\paragraph{What is being counted.}
A partly ionised metal flux falls on a flat surface cut by an infinitely long trench with vertical walls, width $w$, depth $h$ and aspect ratio $A=h/w$. The bottom-centre coverage $S$ is the growth rate at the middle of the floor divided by the growth rate on the flat top surface. The ion fraction $f$ is the share of ions in the particle flux arriving on that top surface.

The model has four premises. First, the incoming flux is uniform over the opening, and particles fly straight inside the trench, without collisions or electric deflection. Second, each particle stays where it lands, removes no other atom and builds film of the same density everywhere; the rates refer to the initial, uncoated geometry. Third, the neutrals follow the cosine law: the fraction of their flux in a solid angle $d\Omega$ at polar angle $\theta$ is $\cos\theta\,d\Omega/\pi$. Fourth, ions of mass $m$ have the normal velocity $v_z=\sqrt{2E/m}$ and two independent Gaussian transverse components of zero mean and variance $kT/m$ each. Their mean transverse energy is therefore $kT$, and we take $E\gg kT$.

The worked setting applies this model to tantalum with $f=0.6$, $E=50$ eV, $kT=0.1$ eV and $A=8$.

\paragraph{One window, two integrals.}
Let $x$ run across the trench, $y$ along it and $z$ into it. A path ending at the middle of the floor clears the rim if
\begin{equation}
\frac{|v_x|}{v_z}<t,\qquad t=\frac{w/2}{h}=\frac{1}{2A},
\label{eq:window}
\end{equation}
whatever $v_y$ is. The floor is parallel to the top surface, so each admitted direction delivers the same flux to both. The coverage by one species is thus the fraction of its flux that satisfies \eqref{eq:window}.

For neutrals write the direction as $(\cos\psi\sin\phi,\ \sin\psi,\ \cos\psi\cos\phi)$. Then $\cos\theta=\cos\psi\cos\phi$, $d\Omega=\cos\psi\,d\psi\,d\phi$, and the window is $|\phi|<\phi_0=\arctan t$:
\begin{equation}
S_n=\frac{1}{\pi}\int_{-\pi/2}^{\pi/2}\cos^2\psi\,d\psi\int_{-\phi_0}^{\phi_0}\cos\phi\,d\phi
=\frac{t}{\sqrt{1+t^2}}=\frac{1}{\sqrt{1+4{A}^2}}.
\label{eq:neutral}
\end{equation}
For ions the Gaussian in $v_y$ integrates to one, leaving
\begin{equation}
S_i=\sqrt{\frac{m}{2\pi kT}}\int_{-tv_z}^{tv_z}e^{-mv_x^2/2kT}\,dv_x=\operatorname{erf}\xi,
\qquad \xi=\frac{\sqrt{E/kT}}{2A},
\label{eq:ion}
\end{equation}
where $\operatorname{erf}\xi=(2/\sqrt{\pi})\int_0^\xi e^{-s^2}ds$ and $\operatorname{erfc}\xi=1-\operatorname{erf}\xi$. Weighting the two species by their fluxes gives
\begin{equation}
S=f\operatorname{erf}\!\left(\frac{\sqrt{E/kT}}{2A}\right)+\frac{1-f}{\sqrt{1+4{A}^2}}.
\label{eq:main}
\end{equation}
In the setting $\xi=1.40$, $S_i=0.952$ and $S_n=0.0624$, so $S=0.596$.

\paragraph{What dimensions decide.}
The quantities $h$, $w$, $m$, $E$ and $kT$ contain three independent dimensions: length, mass and energy. They form two independent pure numbers, $A$ and $R=E/kT$, so $S$ is a function of $f$, $A$ and $R$. The mass has no partner with which to form a ratio, and the result for tantalum is that for any other metal at the same three numbers. Scaling $h$ and $w$ together changes nothing, nor does scaling $E$ and $kT$ together.

The merging of $A$ and $R$ into the single variable $\xi$ comes from the window. The ion slope $v_x/v_z$ has the standard deviation $\sigma=1/\sqrt{2R}$, and $\xi=t/(\sqrt2\,\sigma)$ compares the window with this spread. Here $R=500$, $\sigma=0.0316$ and $t=0.0625$.

\paragraph{The two ends of the error function.}
Integrating the power series of the Gaussian gives, for small $\xi$,
\begin{equation}
\operatorname{erf}\xi=\frac{2\xi}{\sqrt\pi}\left[1-\frac{\xi^2}{3}+O(\xi^4)\right].
\label{eq:small}
\end{equation}
Repeated integration by parts of its tail gives, for large $\xi$,
\begin{equation}
\operatorname{erfc}\xi=\frac{e^{-\xi^2}}{\sqrt\pi\,\xi}\left[1-\frac{1}{2\xi^2}+O(\xi^{-4})\right].
\label{eq:large}
\end{equation}
The successive remainders alternate in sign, so the first term of \eqref{eq:large} is an upper bound and the first two terms form a lower bound.

\paragraph{Shallow trenches.}
As $A\to0$ at fixed $R$, the ion loss $\operatorname{erfc}\xi$ vanishes faster than any power of $A$. The binomial expansion of \eqref{eq:neutral} then supplies the whole power series:
\begin{equation}
S=1-2(1-f)A^2+6(1-f)A^4+O(A^6).
\label{eq:shallow}
\end{equation}
The first loss of coverage is quadratic in $A$, belongs to the neutrals and does not depend on $E$. At $A=0.1$, \eqref{eq:shallow} gives 0.99224, against 0.99223 from \eqref{eq:main}.

\paragraph{The plateau.}
For $t\ll1$ and $\xi\gg1$ the window is narrow for neutrals and wide for ions. Expanding \eqref{eq:neutral} in $1/A$ and using \eqref{eq:large} gives
\begin{equation}
S\simeq f+\frac{1-f}{2A}\left(1-\frac{1}{8A^2}\right)
-f\,\frac{e^{-\xi^2}}{\sqrt\pi\,\xi}\left(1-\frac{1}{2\xi^2}\right).
\label{eq:plateau}
\end{equation}
To leading order the coverage is the ion fraction. The two corrections have opposite signs: admitted neutrals add to $f$, and ions intercepted by the walls subtract from it. In the setting the unexpanded gain is $(1-f)S_n=0.0250$ and the unexpanded loss is $f\operatorname{erfc}\xi=0.0289$. Equation \eqref{eq:plateau} gives 0.599 with its last bracket and 0.591 with that bracket replaced by one; these values enclose $S=0.596$.

\paragraph{Deep trenches.}
For $\xi\ll1$ the window is narrow for both species, and \eqref{eq:small} gives
\begin{equation}
S=\frac{1}{A}\left[f\sqrt{\frac{R}{\pi}}+\frac{1-f}{2}\right]
-\frac{1}{A^3}\left[\frac{fR^{3/2}}{12\sqrt\pi}+\frac{1-f}{16}\right]+O(A^{-5}).
\label{eq:deep}
\end{equation}
Ionisation changes the coefficient of the $1/A$ law and leaves its exponent unchanged. With the given $f$ and $R$ the two brackets are 7.77 and 315. At $A=40$ the first term gives 0.1942, both terms give 0.1893, and \eqref{eq:main} gives 0.1894.

For $f>0$ the limits of large energy and large depth do not commute. Taking $R\to\infty$ first and then $A\to\infty$ leaves $S=f$, whereas the reverse order leaves zero. Letting both grow at fixed $\xi$ leaves $f\operatorname{erf}\xi$, which spans the values between.

\paragraph{Where the regimes meet.}
Define the crossover of each species as the intersection of its shallow asymptote, one, with its deep asymptote, $t$ for neutrals and $\sqrt{R/\pi}/A$ for ions:
\begin{equation}
A_n=\frac12,\qquad A_i=\sqrt{\frac{R}{\pi}}.
\label{eq:cross}
\end{equation}
The plateau lies between them and spans a factor $2\sqrt{R/\pi}$ in aspect ratio. Here $A_i=12.6$ and the factor is 25.2, so the setting lies between the two crossovers. The table follows \eqref{eq:main} through the three regimes at the given $f$ and $R$.

\begin{center}
\begin{tabular}{ccccc}
$A$ & $\xi$ & $S_i$ & $S_n$ & $S$ \\
\hline
0.1 & 112 & 1.000 & 0.981 & 0.992 \\
0.5 & 22.4 & 1.000 & 0.707 & 0.883 \\
2 & 5.59 & 1.000 & 0.243 & 0.697 \\
8 & 1.40 & 0.952 & 0.062 & 0.596 \\
20 & 0.559 & 0.571 & 0.025 & 0.352 \\
40 & 0.280 & 0.307 & 0.012 & 0.189 \\
\end{tabular}
\end{center}

\paragraph{Where the coverage equals the ion fraction.}
Both terms of \eqref{eq:main} decrease with $A$, so for $0<f<1$ the coverage passes through $f$ once, at an aspect ratio $A_*$ where gain and loss cancel. Equating the leading corrections in \eqref{eq:plateau}, with $t=\xi/\sqrt R$, gives $\xi^2e^{\xi^2}=\Lambda$ and hence
\begin{equation}
A_*\simeq\frac12\sqrt{\frac{R}{W(\Lambda)}},\qquad \Lambda=\frac{f}{1-f}\sqrt{\frac{R}{\pi}}.
\label{eq:star}
\end{equation}
Here $W$ is the positive solution of $We^W=\Lambda$, and the expansions used require $W\gg1$ and $A_*\gg A_n$. The setting has $\Lambda=18.9$ and $W=2.17$, for which \eqref{eq:star} gives 7.59; solving $S=f$ numerically gives 7.80. The given aspect ratio lies just above this root. The closeness of $S$ to $f$ in the setting therefore results from a cancellation: their difference, 0.0039, is less than a fifth of either correction.

The plot compares the coverage $S$ of \eqref{eq:main} with its ion part $fS_i$ and its neutral part $(1-f)S_n$ as the aspect ratio varies at $f=0.6$ and $R=500$. The neutral part falls away around $A_n=1/2$, while the ion part stays close to $f$ until $A$ approaches $A_i=12.6$, so the total descends in two steps. The plateau between them is a sloping shoulder, which crosses the line $S=f$ at $A_*=7.80$, where the remaining neutrals just make up for the ions lost to the walls.

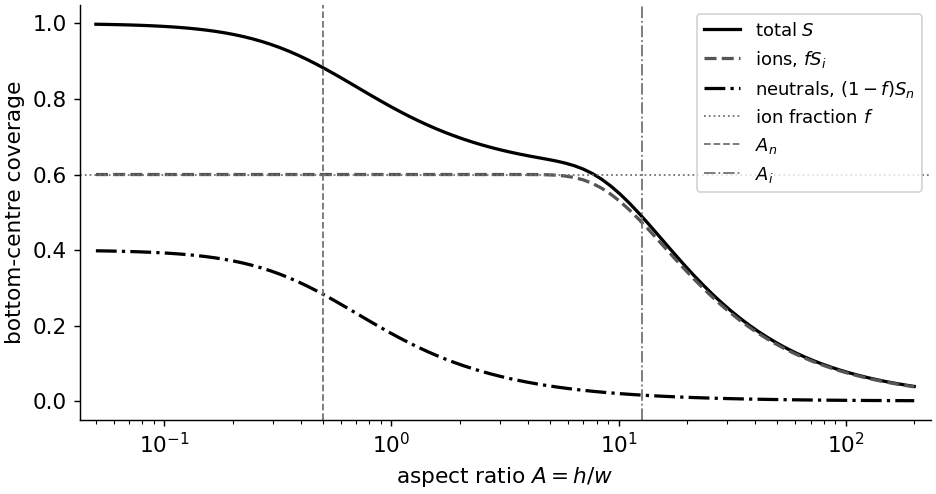

\paragraph{What more energy buys.}
At fixed $A$ the ion crossover in \eqref{eq:cross} becomes $E_c=\pi A^2kT$. On its two sides, \eqref{eq:small} and \eqref{eq:large} read
\begin{equation}
S_i\simeq\frac1A\sqrt{\frac R\pi}\left(1-\frac{R}{12A^2}\right),\qquad kT\ll E\ll E_c,
\label{eq:lowE}
\end{equation}
\begin{equation}
S_i\simeq1-\frac{2A}{\sqrt{\pi R}}\,e^{-\xi^2}\left(1-\frac{2{A}^2}{R}\right),\qquad E\gg E_c.
\label{eq:highE}
\end{equation}
The ion coverage first grows as $\sqrt E$ and then saturates, so $S$ approaches the ceiling $f+(1-f)S_n$. In the setting $E_c=20.1$ eV, below the given energy, and the ceiling is 0.625. A prescribed ion coverage $p$ requires $E=(\xi_p/t)^2\,kT$, where $\operatorname{erf}\xi_p=p$. Doubling the aspect ratio thus requires four times the energy or a quarter of the temperature. For $p=0.99$ at the given $A$ and $kT$, the energy is 84.9 eV.

\paragraph{What the condition $E\gg kT$ controls.}
To reach small $R$, replace the single normal velocity of the fourth premise by a distribution. Let the ions cross a plane as the flux of a Maxwellian gas at temperature $T$ and then gain the energy $E$ along $z$ without collisions. The flux weight $v_z e^{-mv_z^2/2kT}dv_z$ at that plane becomes $e^{-u}du$, where $u$ is the initial normal energy in units of $kT$. The final normal energy is $(R+u)kT$ and the transverse velocities are unchanged, so the ion coverage becomes
\begin{equation}
\tilde S_i=\int_0^\infty e^{-u}\operatorname{erf}\!\left(t\sqrt{R+u}\right)du.
\label{eq:average}
\end{equation}
Integration by parts yields the boundary term $\operatorname{erf}\xi$ and an integral that is Gaussian in $\sqrt{R+u}$:
\begin{equation}
\tilde S_i=\operatorname{erf}\xi+\Delta,\qquad
\Delta=S_n\,e^{R}\operatorname{erfc}\sqrt{R(1+t^2)}.
\label{eq:full}
\end{equation}
The upper bound in \eqref{eq:large} gives $\Delta<t\,e^{-\xi^2}/[\sqrt{\pi R}\,(1+t^2)]$, which is also the leading term at large $R$. Replacing the integrand of the error function by its smallest value gives $\operatorname{erf}\xi>(2/\sqrt\pi)\,\xi e^{-\xi^2}$. Dividing the two,
\begin{equation}
0<\frac{\Delta}{\operatorname{erf}\xi}<\frac{1}{2R(1+t^2)}<\frac{kT}{2E}.
\label{eq:bound}
\end{equation}
For this source, $E\gg kT$ therefore controls the relative error of \eqref{eq:ion} at every aspect ratio. In the setting that error is 0.023\%, against the bound $kT/2E$ of 0.10\%.

\paragraph{The low-energy end.}
At $R=0$, \eqref{eq:full} gives $\tilde S_i=S_n$: unaccelerated ions cover the floor as the neutrals do. Differentiation gives $d\tilde S_i/dR=\tilde S_i-\operatorname{erf}\xi=\Delta>0$, so acceleration raises the coverage from this value. Integrating that equation from $R=0$ with $\operatorname{erf}\xi\simeq(2/\sqrt\pi)\,t\sqrt R$ gives
\begin{equation}
\tilde S_i=S_n(1+R)-\frac{4t}{3\sqrt\pi}R^{3/2}+O(R^2).
\label{eq:cold}
\end{equation}
In the deep limit $t\to0$, the ratio $\tilde S_i/S_n$ tends to $2\sqrt{R/\pi}+e^R\operatorname{erfc}\sqrt R$. Its asymptotes, one and $2\sqrt{R/\pi}$, meet at $R=\pi/4$. The deep trench thus has two energy crossovers, $\pi kT/4$ and $E_c$, and the square-root law \eqref{eq:lowE} occupies the factor $1/t^2$ between them.

\paragraph{Few ions, few neutrals.}
Equation \eqref{eq:main} is linear in $f$, so its expansions about both ends terminate. With $G=S_i/S_n$,
\begin{equation}
S=S_n\left[1+(G-1)f\right]=S_i\left[1-\left(1-\frac1G\right)(1-f)\right].
\label{eq:linear}
\end{equation}
The share of ions in the flux that reaches the middle of the floor is
\begin{equation}
f_b=\frac{fS_i}{S}=\frac{Gf}{1+(G-1)f}.
\label{eq:share}
\end{equation}
For small $f$ it is $Gf[1-(G-1)f+\dots]$, and near $f=1$ the neutral share is $(1-f)/G$ to leading order. The two species contribute equally at $f_c=1/(1+G)$. In the setting $G=15.3$, $f_c=0.0615$ and $f_b=0.958$. As $A\to\infty$ at the given $R$, $G$ tends to $2\sqrt{R/\pi}$ and $f_c$ to 0.0381.

\paragraph{Local exponents.}
Between the limits, define $\eta_q=\partial\ln S/\partial\ln q$ for each parameter $q$, the others being fixed. Differentiating \eqref{eq:main} gives
\begin{equation}
\eta_f=\frac{f(S_i-S_n)}{S},\qquad
\eta_E=-\eta_T=\frac{f\,\xi e^{-\xi^2}}{\sqrt\pi\,S},\qquad
\eta_A=-2\eta_E-\frac{4{A}^2(1-f)S_n^3}{S}.
\label{eq:exponents}
\end{equation}
The setting has $\eta_f=0.895$, $\eta_E=0.113$ and $\eta_A=-0.267$. For equal small relative changes, the ion fraction moves the coverage most, the aspect ratio next, and the energy or temperature least.

\paragraph{Why the deep exponent is one.}
The trench restricts one transverse velocity component, which supplies one factor of $t$ when the window is narrow. A round hole of diameter $w$ and depth $h$ restricts two, through $\tan\theta<t$. The cosine law integrates over this cone to $t^2/(1+t^2)$. The transverse ion energy is exponentially distributed with mean $kT$ and must lie below $Et^2$, which has probability $1-e^{-\xi^2}$. Under the same four premises,
\begin{equation}
S_{\mathrm{hole}}=f\left(1-e^{-\xi^2}\right)+\frac{1-f}{1+4{A}^2}
\simeq\frac{fR+1-f}{4{A}^2},
\label{eq:hole}
\end{equation}
where the last form holds for $\xi\ll1$. The deep exponent is now two. At the given $f$, $R$ and $A$, the unexpanded form gives $S_{\mathrm{hole}}=0.516$, below the trench value of 0.596.